Zwanzig's high-temperature cumulant expansion, derived in two ways

1. Premises

A classical system has a fixed particle number N, a fixed temperature T and a finite set of allowed configurations x. Write β = 1/(kT), with k the Boltzmann constant. Split the energy as

U(x) = U₀(x) + W(x),

where U₀ defines the reference system and W is the perturbation. Both are finite and independent of T, and the two systems have the same allowed configurations. Their Helmholtz free energies are A for the full system and A₀ for the reference. We seek A − A₀ in terms of reference averages, written ⟨…⟩₀. At each line marked "Predict", write down an answer before reading on.

2. Route 1: the logarithm of a generating function

Start from the canonical partition functions

Z = Σₓ exp(−βU₀ − βW),  Z₀ = Σₓ exp(−βU₀),

with A = −kT ln Z and A₀ = −kT ln Z₀.

Predict. Divide Z by Z₀. Which probability distribution appears in the sum?

Each term contains exp(−βU₀)/Z₀, the reference probability of x. The ratio is therefore a reference average:

exp[−β(A − A₀)] = ⟨exp(−βW)⟩₀.  (1)

Introduce the moments μₙ = ⟨Wⁿ⟩₀ and their generating function

G(s) = ⟨exp(−sW)⟩₀ = Σ_{n≥0} (−s)ⁿ μₙ/n!.

Since G(0) = 1, its logarithm has a power series near s = 0, whose coefficients define the cumulants κₙ:

ln G(s) = Σ_{n≥1} (−s)ⁿ κₙ/n!.  (2)

Predict. How can the κₙ be found from the μₙ without expanding a logarithm?

Use dG/ds = G · d(ln G)/ds, insert both series and compare the coefficients of sⁿ⁻¹. With binom(a, b) for the binomial coefficient, this gives

μₙ = Σ_{j=1…n} binom(n − 1, j − 1) κⱼ μₙ₋ⱼ.

The first three cases are μ₁ = κ₁, μ₂ = κ₁μ₁ + κ₂ and μ₃ = κ₁μ₂ + 2κ₂μ₁ + κ₃. Solving them in turn,

κ₁ = μ₁,
κ₂ = μ₂ − μ₁² = ⟨(W − μ₁)²⟩₀,
κ₃ = μ₃ − 3μ₁μ₂ + 2μ₁³ = ⟨(W − μ₁)³⟩₀.  (3)

By (1), A − A₀ = −kT ln G(β). Setting s = β in (2) yields the Zwanzig expansion

A = A₀ + ⟨W⟩₀ − (β/2)(⟨W²⟩₀ − ⟨W⟩₀²) + (β²/6)κ₃ − …,  (4)

whose nth term is Aₙ = (−β)ⁿ⁻¹κₙ/n!. Because κ₂ is a variance, A₂ ≤ 0 for attraction and repulsion alike.

Predict. G is a finite sum of exponentials, so its series converges for every s. What can limit the convergence of (2)?

The logarithm is singular at the complex zeros of G, and the nearest zero sets the radius of convergence. Let Δ = W_max − W_min, and let W_mid be the midpoint of this range. Each term of exp(sW_mid)G(s) has a phase of magnitude at most |s|Δ/2. If |s|Δ < π, every term has a positive real part and the sum cannot vanish. A sufficient condition for (4) to converge is thus

βΔ < π.  (5)

3. Route 2: following a minimum as the perturbation is switched on

This route uses neither (1) nor a generating function. Its premise is the Gibbs variational principle: the free energy is the minimum, over normalised probabilities p(x), of the mean energy minus T times the entropy. For the energy U₀ + λW, with a real coupling λ, minimise

F = Σₓ p(U₀ + λW) + kT Σₓ p ln p.

Call the minimum A(λ), so that A(0) = A₀ and A(1) = A. The function F is strictly convex in p, and the slope of p ln p tends to −∞ as p → 0. There is therefore a single minimum, with every p(x) positive. With a Lagrange multiplier ν for the normalisation, it satisfies

U₀ + λW + kT(ln p + 1) = ν  for each x.  (6)

The Hessian of F is diagonal with positive entries kT/p, so the implicit function theorem makes p and ν smooth in λ. In this section a prime means d/dλ, and ⟨…⟩_λ is an average over the minimising p.

Predict. A(λ) changes because λ appears in F and because p moves. Which contribution survives?

Differentiate F along the minimum and use (6):

A′(λ) = Σₓ pW + ν Σₓ p′ = ⟨W⟩_λ.

The contribution of the moving p drops out because Σₓ p = 1 makes Σₓ p′ = 0.

Predict. As λ grows, which configurations gain probability?

Differentiating (6) gives W + kT p′/p = ν′. Multiply by p and sum over x to find ν′ = ⟨W⟩_λ. Hence

p′ = −β p δW,  with δW = W − ⟨W⟩_λ.  (7)

Configurations with W below the current mean gain probability. Define the central moments cₙ(λ) = ⟨(δW)ⁿ⟩_λ, for which c₁ = 0. Equation (7) gives

A″(λ) = Σₓ p′W = −βc₂.

In differentiating cₙ, both p and δW change, the latter at the rate (δW)′ = βc₂. Therefore

cₙ′ = −β(cₙ₊₁ − n c₂ cₙ₋₁).

This rule generates each further derivative of A. The third is β²c₃, and the fourth is −β³(c₄ − 3c₂²).

Predict. What does the sign of A″ imply for the first-order estimate of A?

Taylor's theorem with integral remainder, applied from λ = 0 to λ = 1, gives

A − A₀ = ⟨W⟩₀ − β ∫₀¹ (1 − λ) c₂(λ) dλ ≤ ⟨W⟩₀.  (8)

The first-order estimate is an upper bound, the Gibbs–Bogoliubov inequality. Carrying Taylor's theorem one order further,

A − A₀ = ⟨W⟩₀ − (β/2)c₂(0) + (β²/2) ∫₀¹ (1 − λ)² c₃(λ) dλ.  (9)

Here c₂(0) = ⟨W²⟩₀ − ⟨W⟩₀², and the next Taylor term is (β²/6)c₃(0). These are the terms of (4). The agreement extends to all orders, because Route 1 applied to λW gives a power series for the same function A(λ), and Taylor coefficients are unique.

4. Pair interactions

Place the N particles on M sites, with occupations nᵢ = 0 or 1 and coverage θ = N/M. Take a symmetric pair perturbation

W = (1/2) Σ′ wᵢⱼ nᵢnⱼ,

where Σ′ runs over site indices that are all different. The reference distributions of two, three and four particles are

ρ₂(i,j) = ⟨nᵢnⱼ⟩₀,  ρ₃(i,j,l) = ⟨nᵢnⱼnₗ⟩₀,  ρ₄(i,j,l,m) = ⟨nᵢnⱼnₗnₘ⟩₀.

Averaging W gives A₁ = (1/2) Σ′ wᵢⱼ ρ₂(i,j). Suppose that the reference and the interaction are translation invariant. Then wᵢⱼ = w(r) and ρ₂ = θ²g₀(r), where r is the separation vector and g₀ the reference pair distribution function. One site sum supplies a factor M, so

A₁/N = (θ/2) Σ_{r≠0} g₀(r) w(r).  (10)

For a homogeneous fluid in a periodic volume V with bounded W, the sums become integrals and the momentum integrals cancel in (1). The pair density is ρ²g₀(r), with ρ = N/V, and the same step gives

A₁/N = (ρ/2) ∫ g₀(r) w(r) dr,

where dr is the volume element.

Predict. W² is a product of two pair sums. How many different sites can one term involve?

It can involve two, three or four, since the pairs may coincide, share one site or be disjoint. Two ordered pairs coincide in 2 ways and share one site in 4 ways. With the prefactor 1/4 and nᵢ² = nᵢ,

⟨W²⟩₀ = (1/2) Σ′ wᵢⱼ² ρ₂(i,j) + Σ′ wᵢⱼwᵢₗ ρ₃(i,j,l) + (1/4) Σ′ wᵢⱼwₗₘ ρ₄(i,j,l,m).  (11)

The second-order term thus needs the two-, three- and four-body reference distributions.

5. A lattice gas of oxygen adatoms on W(110)

Model the oxygen-covered tungsten surface as a periodic net of equivalent sites, each holding at most one atom, with N fixed. Assume that each site is joined by bonds to z = 4 neighbours, and that two atoms on the ends of a bond repel with an assumed energy ε = 50 meV. There are B = zM/2 bonds, and W is ε times the number of doubly occupied bonds. The numbers below belong to this model.

Take U₀ = 0 for every allowed configuration. All arrangements are then equally probable in the reference, the κₙ do not depend on T, and (4) is a series in powers of 1/T. The probability that n specified sites are all occupied is

fₙ = N(N − 1)…(N − n + 1)/[M(M − 1)…(M − n + 1)].

A given bond shares one site with 2(z − 1) others and is disjoint from the remaining B − 2z + 1. Averaging W and using (11),

κ₁ = εBf₂,
κ₂ = ε²B[f₂ + 2(z − 1)f₃ + (B − 2z + 1)f₄ − Bf₂²].  (12)

Predict. For large M at fixed θ, may each fₙ in (12) be replaced by θⁿ?

No: the difference f₄ − f₂² is multiplied by B, so its part of order 1/M survives. Expanding the factors of fₙ,

fₙ = θⁿ[1 − n(n − 1)(1 − θ)/(2θM)] + O(1/M²).

It follows that B(f₄ − f₂²) tends to −2zθ³(1 − θ). The bracket in (12) tends to

θ² + 2(z − 1)θ³ − (2z − 1)θ⁴ − 2zθ³(1 − θ) = θ²(1 − θ)².

Since B/N = z/(2θ), the first two terms per atom on the large lattice are

A₁/N = zεθ/2,  A₂/N = −(zβε²/4) θ(1 − θ)².  (13)

At θ = 0.25 and T = 1000 K, where βε = 0.580, they are A₁/N = 25 meV and A₂/N = −4.08 meV. The premature replacement of fₙ by θⁿ would multiply A₂ by 1 + 2zθ/(1 − θ), which is 3.67 here.

6. A check against a full sum

A closed row of sites, for which z = 2 and B = M, lets us evaluate (1) directly. If the atoms form q unbroken runs, N − q bonds are doubly occupied and W = (N − q)ε.

Predict. How many arrangements have q runs?

Choose the first site of one marked run in M ways. Split the N atoms into q ordered runs and the M − N vacancies into q ordered gaps. Each arrangement arises q times, once for each choice of marked run, so their number is

Ω(q) = (M/q) binom(N − 1, q − 1) binom(M − N − 1, q − 1).

For N ≤ M/2, q runs from 1 to N, with reference probability Ω(q)/binom(M, N). These probabilities give κ₃ through (3) and the full A − A₀ through (1), while (12) gives κ₁ and κ₂. For M = 40, N = 10 and the same ε, the values of (A − A₀)/N in meV are:

T in K | first order | through second | through third | full sum
500 | 11.538 | 7.608 | 8.029 | 8.095
1000 | 11.538 | 9.573 | 9.678 | 9.688
2000 | 11.538 | 10.556 | 10.582 | 10.583

At each of these temperatures the first-order value lies above the full sum, as (8) requires, and each of the two further orders reduces the error. At 1000 K the integral term of (9) is 0.115 meV per atom, which is the gap between the second-order value and the full sum.

The free energy difference per atom, (A − A₀)/N, is plotted against T for the row with M = 40, N = 10 and ε = 50 meV, together with its first three approximations. The full sum stays below the constant first-order value and approaches it as T rises, while on cooling the second-order curve leaves the full sum sooner than the third-order curve does. To the right of the line at 1662 K, condition (5) with Δ = (N − 1)ε guarantees convergence, but the third-order curve remains close to the full sum well to the left of it.

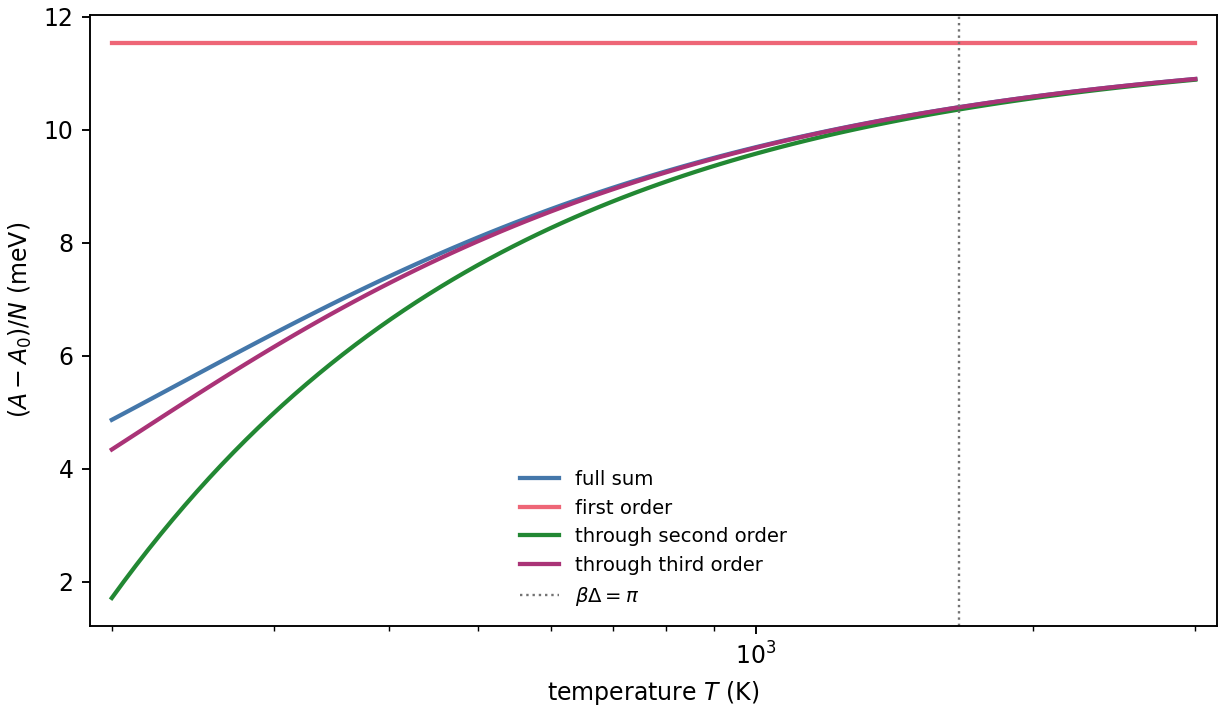

7. When the series ends

Suppose that W has a continuous Gaussian distribution in the reference, with mean κ₁ and variance κ₂.

Predict. Which terms of (4) remain?

In the integral for G(s), complete the square in the exponent:

−sW − (W − κ₁)²/(2κ₂) = −sκ₁ + s²κ₂/2 − (W − κ₁ + sκ₂)²/(2κ₂).

The shifted Gaussian has the same normalisation as the original, so ln G(s) = −sκ₁ + s²κ₂/2. All cumulants beyond the second vanish, and

A = A₀ + κ₁ − βκ₂/2.  (14)

Route 2 agrees. By (6), the weight at coupling λ is proportional to the reference weight times exp(−λβW). The same square, with s = λβ, shows that W stays Gaussian with unchanged variance. Then c₃(λ) = 0, and the remainder in (9) vanishes.

Predict. Can the series end for a finite lattice gas whose W is not constant?

It cannot. Since A′(λ) = ⟨W⟩_λ, the slope of A(λ) stays between W_min and W_max. The function A(λ) is analytic for all real λ because G is positive there, so a terminating series would make it a polynomial. As κ₂ > 0, that polynomial would have degree at least two and an unbounded slope, a contradiction.

Predict. Does making the system large, so that its skewness κ₃/κ₂^(3/2) becomes small, remove the third-order term per atom?

Take L independent copies of the row. Their generating functions multiply, so each cumulant is multiplied by L. The skewness falls as 1/√L, from 0.238 for one row to 0.0238 for 100 rows. Yet A₃ and the number of atoms both grow as L, and the third-order term stays at 0.105 meV per atom at 1000 K. A small skewness therefore does not justify (14).

8. What each route assumes

Both routes assume classical equilibrium at fixed N and T, a common finite set of configurations and a finite W. Neither needs pair interactions, which enter in Section 4, or translation invariance, which enters at (10). Expansion (4) is a power series in 1/T if the κₙ do not depend on T, as is the case when the reference probabilities do not.

Route 1 starts from the partition function and uses reference averages throughout. Identity (1) places no condition on the size of βW. Summing the infinite series is justified when G has no zero in a disc about the origin of radius greater than β. Condition (5) guarantees this. For the row, Δ = (N − 1)ε, and the guarantee covers T > 1662 K. The condition is sufficient but not necessary: L independent copies multiply Δ by L and leave the zeros of G where they were.

Route 2 starts from the variational principle and needs a minimum that varies smoothly for real λ from 0 to 1. On a finite set of configurations, the positive probabilities and the positive definite Hessian at the minimum supply this at every positive temperature. Equations (8) and (9) therefore hold whether or not the infinite series converges, including at the two lower temperatures of the table. In exchange, their remainders require averages at all intermediate couplings.

Both routes work at finite M. The limit in (13) was taken term by term, so it fixes the first two coefficients for the large lattice without establishing that the series converges in that limit.